How do I get the barrier height and tunnelling mass from the lifetime of an inversion subband?

I have a Si inversion layer under a gate oxide of thickness t = 2.0 nm. The lowest subband of the fourfold valleys has these lifetimes τ against tunnelling into the gate, at three surface fields F_s (all data are made for the exercise and rounded):

A: F_s = 0.5 MV/cm, τ = 7.34 × 10⁻⁴ s
B: F_s = 1.0 MV/cm, τ = 1.44 × 10⁻⁴ s
C: F_s = 1.5 MV/cm, τ = 3.45 × 10⁻⁵ s

At field A the level lies E_A = 186 ± 2 meV above the well bottom. Each lifetime has a standard error of 2 %, and all errors are independent. Which masses and barrier height follow, and how well? What gate current does the subband carry at field C if it holds 4 × 10¹¹ electrons per cm²?

Answer

1. The model

Let q > 0 be the elementary charge and z the distance into the Si, and measure energies from the Si conduction-band edge at the interface. Take the potential energy in the Si as qF_s z, with one parabolic mass m_z along z for all four valleys. In the oxide, at distance x from the interface, take the barrier as Φ − qF_ox x, with tunnelling mass m_ox. The unknowns m_z, Φ and m_ox are taken to be independent of field.

With no interface charge, Gauss's law gives F_ox = (ε_Si/ε_ox)F_s. I use the compiled value ε_Si = 11.7 (Ioffe Institute) and an assumed ε_ox = 3.9.

Three more premises complete the model, to which all inferred values belong. The levels are those of a well with an impenetrable wall at z = 0. Each arrival at the wall leaks with the WKB probability T = exp(−θ) ≪ 1, with unit prefactor and no dependence on in-plane motion. The final states in the gate are empty.

2. Level and lifetime

The Schrödinger equation gives ψ ∝ Ai(z/ℓ − ζ_i), where ℓ³ = ħ²/(2m_z qF_s) and −ζ_i is a zero of the Airy function Ai. The energies are

E_i = ζ_i qF_s ℓ = ζ_i [(ħqF_s)²/(2m_z)]^(1/3).   (1)

The integral of Ai² from −ζ_i to ∞ equals Ai′(−ζ_i)², so the normalised state has ψ′(0)² = 1/ℓ³. At the wall it matches ψ′(0) sin(kz)/k, with ħk = √(2m_z E_i). The incoming half of this wave carries the flux [ψ′(0)/(2k)]² ħk/m_z, which is the arrival rate

f_i = qF_s/[2√(2m_z E_i)] = E_i/[2ħζ_i^(3/2)].   (2)

This is also the inverse classical round-trip time, since the force qF_s reverses the momentum ħk in a time 2ħk/(qF_s). Multiplying by T and adding the subbands gives

1/τ_i = qF_s T(E_i)/[2√(2m_z E_i)],   J = q Σ_i N_i/τ_i,   (3)

where the sheet density N_i includes spin and valleys. From here on I keep the lowest subband, ζ = 2.338, and subscripts label the field.

Write Δ = qF_ox t, a = Φ − E and b = a − Δ. For b > 0,

θ = (2/ħ) ∫₀ᵗ √[2m_ox(a − qF_ox x)] dx = 4t√(2m_ox) W/(3ħ),   (4)

with W = (a^(3/2) − b^(3/2))/Δ.

3. The inversion

Equation (1) gives m_z = ζ³(ħqF_s)²/(2E³) = 0.189 m₀ from field A, with m₀ the free-electron mass. Since E ∝ F_s^(2/3), the level at field C is E_C = 387 meV. Equations (2) and (3) then turn each lifetime into an exponent, θ = ln(fτ):

A: f = 3.95 × 10¹³ s⁻¹, Δ = 0.30 eV, θ = 24.09
C: f = 8.22 × 10¹³ s⁻¹, Δ = 0.90 eV, θ = 21.77

The mass m_ox cancels in the ratio, leaving one equation for Φ:

W_A/W_C = θ_A/θ_C = 1.1068.   (5)

Define

g = ∂(ln W)/∂Φ = 3/[2(a + √(ab) + b)].

Both a and b are smaller at C than at A, so g_C > g_A. The left side of (5) therefore falls monotonically with Φ, and there is at most one root. Solving (5) numerically and then (4) for the mass gives

Φ = 3.10 eV,   m_ox = 0.500 m₀.

The premises b > 0 and T ≪ 1 hold: at the strongest field, b = 1.81 eV and T = 3.5 × 10⁻¹⁰. For field B, which was not used, the model predicts τ = 1.44 × 10⁻⁴ s, within the error of the datum.

By (3), the subband contributes qN/τ = 0.00186 A/cm² to the gate current at field C. For a given N this has the relative error of τ.

4. How the errors carry through

Let η = δE_A/E_A and r_j = δτ_j/τ_j for j = A, C, and work to first order. Equation (1) gives δm_z/m_z = −3η. Both energies, and by (2) both arrival rates, change by the fraction η, so δθ_j = r_j + η.

With μ = δm_ox/m_ox, equation (4) gives δθ_j/θ_j = μ/2 + g_j(δΦ − E_j η). Equating the two forms yields

μ/2 + g_j δΦ = y_j,   where y_j = (r_j + η)/θ_j + g_j E_j η.

The solution of this pair is

δΦ = (y_C − y_A)/(g_C − g_A),
μ = 2(g_C y_A − g_A y_C)/(g_C − g_A).

Here g_A = 0.181 eV⁻¹ and g_C = 0.222 eV⁻¹, so

δΦ = (−1.00 r_A + 1.11 r_C + 1.37 η) eV,
μ = 0.446 r_A − 0.401 r_C − 0.346 η.

Adding the independent errors in quadrature gives

m_z = (0.189 ± 0.006) m₀,
Φ = (3.10 ± 0.03) eV,
m_ox = (0.500 ± 0.006) m₀.

Each datum pushes Φ and m_ox in opposite directions, and their correlation coefficient is −0.98. The product m_ox Φ, whose relative change is μ + δΦ/Φ, is consequently fixed to 0.28 %, less than half the relative error of either factor.

Solving (4) for the mass at a trial Φ turns each lifetime into a curve m_ox(Φ), plotted here for fields A and C with t = 2.0 nm and E_A = 186 meV held fixed. The curves cross at the solution, Φ = 3.10 eV and m_ox = 0.500 m₀. Both fall with Φ and they meet at a shallow angle, so a small shift of either curve slides the crossing far along the other, raising one parameter while lowering the other.

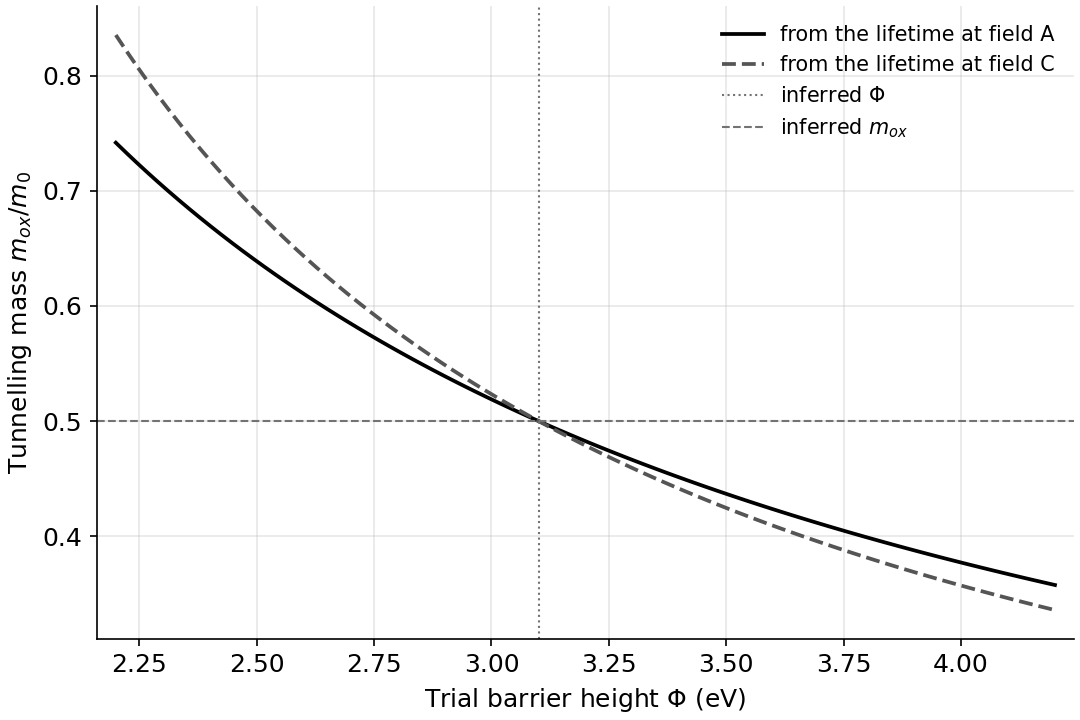

A constant prefactor in T = K exp(−θ) adds ln K to both exponents. Solving (5) and (4) again with K = 2 gives Φ = 3.17 eV and m_ox = 0.515 m₀. Both shifts exceed the standard errors above, so those error bars are conditional on the premise K = 1.